# The chalcogen-pressure window of a layered dichalcogenide: limits and scaling

## The window

A fixed amount of a nonvolatile metal M exchanges a chalcogen X with an ideal gas at temperature $T$. The partial pressure $p$ of the dimer $\mathrm X_2$ is measured by $x=\ln(p/p^\circ)$, with $p^\circ=1$ bar. Let $G_y$ be the Gibbs energy of formation of $\mathrm{MX}_y$, per mole of M, from the metal and $\mathrm X_2$ gas at $p^\circ$. The metal has $G_0=0$, and we write $G_s$ for the value at $y=2$. Let $G_l$ be the Gibbs energy of the reaction $\mathrm X_2(\text{gas},p^\circ)\to2\,\mathrm X(\text{liquid})$. To begin with, the condensed phases are pure, stoichiometric bulk phases whose Gibbs energies do not depend on pressure, and no compound has $y>2$.

Forming $\mathrm{MX}_y$ takes $y/2$ moles of dimers from the gas, so the stable solid is the one that minimizes

$$\Omega_y=G_y-\frac y2\,RTx. \tag{1}$$

The condition $\Omega_2<\Omega_y$ gives one lower bound on $x$ for each competing phase. The liquid does not condense as long as $G_l-RTx>0$, which defines the saturation pressure through $RT\ln(p_{\rm sat}/p^\circ)=G_l$. The dichalcogenide is therefore stable, with no liquid beside it, for

$$\max_{y<2}\frac{2(G_s-G_y)}{2-y}<RT\ln\frac{p}{p^\circ}<RT\ln\frac{p_{\rm sat}}{p^\circ}. \tag{2}$$

The phase that supplies the maximum is the one that borders $\mathrm{MX}_2$. The pressure $p_{\rm sat}$ is the partial pressure of the dimer over the liquid, as distinct from the total vapor pressure. When the neighbor is the metal, the edges $x_\pm=\ln(p_\pm/p^\circ)$, with $p_+=p_{\rm sat}$, and the width $w$ are

$$x_-=\frac{G_s}{RT},\qquad x_+=\frac{G_l}{RT},\qquad w=x_+-x_-=\frac{D}{RT},\qquad D=G_l-G_s. \tag{3}$$

Here $-D$ is the Gibbs energy of forming $\mathrm{MX}_2$ from the metal and the liquid.

## Dimensional analysis

Equation (3) and the state of the gas involve two pressures, $p$ and $p^\circ$, and three molar energies, $G_s$, $G_l$ and $RT$. They form three dimensionless groups, $x$, $x_-$ and $x_+$. Replacing $p^\circ$ by $\lambda p^\circ$ lowers $G_s$ and $G_l$ by $RT\ln\lambda$, and so lowers all three groups by $\ln\lambda$. Two combinations survive this change of convention: the position $x-x_-$ and the width $w$.

Since $p_+/p_-=e^w$, a narrow window, $w\ll1$, has $(p_+-p_-)/p_-=w+w^2/2+\dots$. A wide one has $p_+-p_-=p_+(1-e^{-w})$, which approaches $p_+$.

An effect that adds a molar energy $\varepsilon$ to $G_s$ multiplies $p_-$ by $e^{\varepsilon/RT}$. It thus has two crossovers. Near $|\varepsilon|=RT$ the response of $p_-$ changes from linear to exponential, and at $\varepsilon=D$ the window closes. The ratio of these two energies is $w$. Below, each effect is added separately to Eq. (3).

For numbers we take a model of WS₂ between W and liquid sulfur at $T$ = 1100 K. We write $G=H-TS$ with constant $H$ and $S$, and assume $H_s$ = −370 kJ/mol, $S_s$ = −180 J/(mol K), $H_l$ = −100 kJ/mol and $S_l$ = −110 J/(mol K). Results that rest on these or on later assumed parameters belong to the model and are not measured properties of WS₂.

With $RT$ = 9.15 kJ/mol, the model gives $G_s$ = −172 kJ/mol, $G_l$ = 21 kJ/mol and $D$ = 193 kJ/mol. The window runs from $p_-$ = 6.80 × 10⁻⁹ bar to $p_+$ = 9.94 bar. Its width is $w$ = 21.1, or 9.16 decades.

## Temperature

Put $D_H=H_l-H_s$ and $D_S=S_l-S_s$, both positive in the model. Then

$$w=\frac{D_H}{RT}\left(1-\frac{T}{T_c}\right),\qquad T_c=\frac{D_H}{D_S}. \tag{4}$$

For $T\ll T_c$ the width grows as $D_H/RT$, with relative correction $-T/T_c$. Near $T_c$, with $\tau=1-T/T_c$,

$$w=\frac{D_S}{R}\,\frac{\tau}{1-\tau}=\frac{D_S}{R}\,(\tau+\tau^2+\dots),$$

so the window closes linearly. The crossover from wide to narrow, $w=1$, lies at $T_1=D_H/(D_S+R)$. With $H$ and $S$ held constant and no further phases admitted, these scales are $T_c$ = 3860 K and $T_1$ = 3450 K, and the setting has $T/T_c$ = 0.285.

Differentiating Eq. (3) gives $dx_-/dT=-H_s/RT^2$ and $dx_+/dT=-H_l/RT^2$. Both edges rise on heating, the lower one faster. At the local slope, one unit of $x$ corresponds to 27.2 K at the lower edge and to 101 K at the upper edge.

Compared with the upper edge $p_+$, the lower edge $p_-$ starts many decades below and climbs more steeply, as the plot of both against $T$ at constant $H$ and $S$ shows. The dichalcogenide is stable with no liquid beside it between the two curves, whose gap on the logarithmic axis is proportional to $w$ and closes at $T_c$ = 3860 K. The horizontal line at $p$ = 0.001 bar crosses the window over a finite interval of temperature.

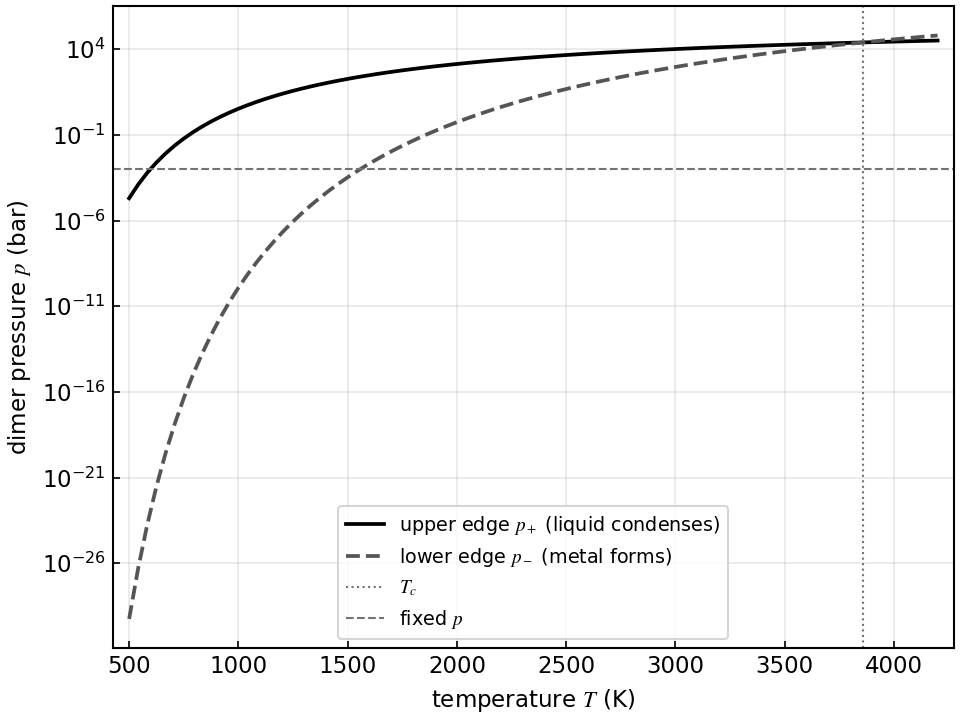

At fixed $p<p^\circ$ the same equations bound the temperature. The liquid condenses below $T_{\rm con}=H_l/(S_l+Rx)$, and the solid decomposes above $T_{\rm dec}=H_s/(S_s+Rx)$. Their ratio is

$$\frac{T_{\rm dec}}{T_{\rm con}}=\frac{H_s}{H_l}\left(1+\frac{D_S}{S_s+Rx}\right).$$

For $R|x|\gg|S_s|$ it tends to $H_s/H_l$, with relative correction $-D_S/(R|x|)$. At $p$ = 0.001 bar the model's interval runs from 597 K to 1558 K.

## Composition of the neighboring phase

Let a compound $\mathrm{MX}_y$ have the chalcogen deficit $\delta=2-y$. Write $G_y=(y/2)G_s-E$, so that $E$ is the energy by which it lies below a mixture of M and $\mathrm{MX}_2$ of the same composition. Its bound in Eq. (2) becomes

$$x>x_-+\frac{2E}{\delta\,RT}. \tag{5}$$

For $E\le0$ the metal sets the edge, as the W–WS₂ setting presupposes. For $E>0$ the compound sets it, and acts as an added energy $\varepsilon=2E/\delta$.

For a metal-rich neighbor, $y\ll1$, this energy is $E(1+y/2+\dots)$. For a neighbor close to $\mathrm{MX}_2$ it diverges as $1/\delta$ at fixed $E$, and the window closes at $\delta=2E/D$. A window thus survives the limit $\delta\to0$ provided that $E$ stays below $\delta D/2$. For an assumed, hypothetical neighbor with $y$ = 1.5, the edge moves by one unit of $x$ at $E$ = 2.29 kJ/mol, and the window closes at $E$ = 48.2 kJ/mol.

## Vacancies

Now let $\mathrm{MX}_2$ itself carry the deficit, as noninteracting vacancies on a fraction $\theta=\delta/2$ of its chalcogen sites. Let $g_v$ be the molar Gibbs energy, without mixing entropy, of moving atoms from these sites into $\mathrm X_2$ gas at $p^\circ$. With random mixing, Eq. (1) becomes

$$\Omega=G_s-RTx+2\theta\left(g_v+\tfrac12RTx\right)+2RT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Minimizing with respect to $\theta$ gives

$$\frac{\theta}{1-\theta}=\theta_0\sqrt{\frac{p_-}{p}},\qquad \theta_0=\exp\left(-\frac{g_v+G_s/2}{RT}\right), \tag{6}$$

and the minimum is $\Omega=G_s-RTx+2RT\ln(1-\theta)$. Coexistence with the metal requires $\Omega=0$, that is, $p/p_-=(1-\theta)^2$. Inserting this in Eq. (6) gives $\theta=\theta_0$, so for $\theta_0<1$ the lower edge lies at

$$p_-^{\rm vac}=p_-(1-\theta_0)^2. \tag{7}$$

For $\theta_0\ll1$ the edge falls by the fraction $2\theta_0$, and $\theta$ varies as $p^{-1/2}$, dropping by the factor $e^{-w/2}$ across the window. The dilute regime ends when $g_v+G_s/2$ is of order $RT$. As this energy tends to zero, $\theta_0\to1$ and the edge moves to zero pressure, because the emptied lattice, with Gibbs energy $G_s+2g_v$, becomes degenerate with the metal.

An assumed $g_v$ = 200 kJ/mol gives a vacancy fraction of 3.86 × 10⁻⁶ at the lower edge and 1.01 × 10⁻¹⁰ at the upper edge.

## Film thickness

Consider a free film with a fixed number $N$ of layers. Let adjacent layers bind with a Gibbs energy $2\gamma$ per area, and let more distant layers not interact. The film has $N-1$ such contacts, one fewer than the same layers have in the bulk, so each face costs $\gamma$ per area. A hexagonal layer with lattice constant $a$ has the area $A=\sqrt3\,a^2/2$ per metal atom. The missing contact therefore adds $\varepsilon=\sigma/N$ per mole of M, where $\sigma=2\gamma N_AA$ and $N_A$ is the Avogadro constant.

The film is stable against complete conversion into bulk metal and gas above the edge $p_-(N)$, with

$$\frac{p_-(N)}{p_-}=e^{N_*/N},\qquad w(N)=w-\frac{N_*}{N},\qquad N_*=\frac{\sigma}{RT}. \tag{8}$$

The upper edge is set by the liquid and does not move. For $N\gg N_*$ the pressure ratio is $1+N_*/N+N_*^2/(2N^2)+\dots$. For $N<N_*$ it exceeds $e$ and grows exponentially in $1/N$. The window closes at $N_c=\sigma/D=N_*/w$.

For 2H-WS₂ the compiled room-temperature lattice constants are $a$ = 3.153 Å and $c$ = 12.323 Å (arXiv:1605.07067). We use them unchanged at $T$ and count two layers per cell, each with one formula unit. An assumed $\gamma$ = 0.15 J/m² gives $\sigma$ = 15.6 kJ/mol and $N_*$ = 1.70, which corresponds to a thickness $N_*c/2$ = 1.05 nm. Since $N_c$ = 0.0806 is below 1, every film of the model keeps a window. For the monolayer the lower edge is raised by a factor of 5.48, and the width is 19.4.

## Hydrostatic pressure

Let the condensed phases bear the pressure $p^\circ+P$, and read $p$ as the fugacity of the dimer. Each Gibbs energy then gains $\int_0^P V\,dP'$. We take the metal and the liquid as incompressible, with volumes $V_M$ per mole of M and $V_l$ per mole of $\mathrm X_2$. The dichalcogenide has a constant bulk modulus $B$, so its molar volume is $V_se^{-P/B}$, with $V_s=N_AAc/2$. The edges move by

$$RT\,\Delta x_-=V_sB\left(1-e^{-P/B}\right)-V_MP,\qquad RT\,\Delta x_+=V_lP. \tag{9}$$

For $P\ll B$ these shifts are

$$\Delta x_-=\frac{P}{P_{\rm lo}}-\left(\frac{P}{P_B}\right)^2+\dots,\qquad \Delta x_+=\frac{P}{P_{\rm up}},$$

with the scales

$$P_{\rm lo}=\frac{RT}{V_s-V_M},\qquad P_{\rm up}=\frac{RT}{V_l},\qquad P_B=\sqrt{\frac{2BRT}{V_s}}.$$

Well below $P_{\rm lo}$ and $P_{\rm up}$, the edge fugacities rise by the fractions $P/P_{\rm lo}$ and $P/P_{\rm up}$. Above these scales they rise exponentially, and near $P_B$ the compression of the solid takes one unit off $\Delta x_-$. To first order the width changes by $(V_l+V_M-V_s)P/RT$. Pressure therefore widens the window when the compound occupies less volume than its condensed elements.

The lattice constants give $V_s$ = 31.9 cm³/mol. For $B$ we use, unchanged at $T$, the compiled room-temperature value of 61 GPa for 2H-WS₂, from a high-pressure x-ray diffraction study. We assume $V_M$ = 10 cm³/mol and $V_l$ = 40 cm³/mol. Then $P_{\rm lo}$ = 0.417 GPa, $P_{\rm up}$ = 0.229 GPa and $P_B$ = 5.91 GPa. The model's window widens, at an initial rate of one unit of $x$ per 0.507 GPa. At $P=P_{\rm lo}$ the quadratic term is 0.50 percent of the linear one.

## Association in the vapor

Let the ideal vapor contain one larger molecule, $\mathrm X_{2m}$ with $m>1$, in equilibrium with $m$ dimers. By the law of mass action its partial pressure is proportional to $p^m$. We write it as $p^m/p_a^{m-1}$, so that the two species are equally abundant at $p=p_a$. With $u=p/p_a$ and $q=p_{\rm tot}/p_a$, the total pressure $p_{\rm tot}$ obeys

$$q=u+u^m. \tag{10}$$

Equation (2) is unchanged, since it is written for the dimer. To express it through the total pressure, iterate $u=q-u^m$ at small $q$ and $u=q^{1/m}(1-u/q)^{1/m}$ at large $q$:

$$u=q-q^m+\dots\quad(q\ll1),\qquad u=q^{1/m}\left(1-\frac{q^{1/m-1}}{m}+\dots\right)\quad(q\gg1).$$

The response of the chalcogen potential to the total pressure is

$$\frac{dx}{d\ln p_{\rm tot}}=\frac{1+u^{m-1}}{1+m\,u^{m-1}}.$$

It falls from 1 to $1/m$ and passes through $2/(m+1)$ at the crossover $u=1$. With $u_\pm=p_\pm/p_a$, the width of the window in $\ln p_{\rm tot}$ is

$$w_{\rm tot}=w+\ln\frac{1+u_+^{m-1}}{1+u_-^{m-1}}. \tag{11}$$

It tends to $w$ when both edges lie far below $p_a$, and to $mw$ when both lie far above.

Assume $m$ = 3 and $p_a$ = 20 bar at the temperature of the setting. The upper edge then has $u_+$ = 0.497 and a total pressure of 12.4 bar, and $w_{\rm tot}$ = 21.3. If this vapor is what loads the liquid, $P=p_{\rm tot}-p^\circ$ in Eq. (9), and to first order the upper edge rises by $\Delta x_+$ = 0.0050.

## The crossovers compared

The table collects the crossovers of the model. All rows after the first refer to 1100 K.

| Parameter | Group | The group equals 1 at |
|---|---|---|
| Temperature | $w$ | $T$ = 3450 K |
| Neighbor with $y$ = 1.5 | $2E/(\delta RT)$ | $E$ = 2.29 kJ/mol |
| Vacancy energy | $(g_v+G_s/2)/RT$ | $g_v$ = 95.1 kJ/mol |
| Thickness | $N_*/N$ | $Nc/2$ = 1.05 nm |
| Load, lower edge | $P/P_{\rm lo}$ | $P$ = 0.417 GPa |
| Load, upper edge | $P/P_{\rm up}$ | $P$ = 0.229 GPa |
| Association | $p/p_a$ | $p$ = 20 bar |

In the setting, the changes of the logarithmic width fall in the following order. Thinning to a monolayer removes 1.70. Using the total pressure in place of the dimer pressure adds 0.221, the load of the saturated vapor adds 0.0050, and vacancies add 7.7 × 10⁻⁶. The first of these exceeds one unit and so lies in the exponential regime, while the other three are below one unit. Each is less than a tenth of the width $w$ = 21.1 given by Eq. (3).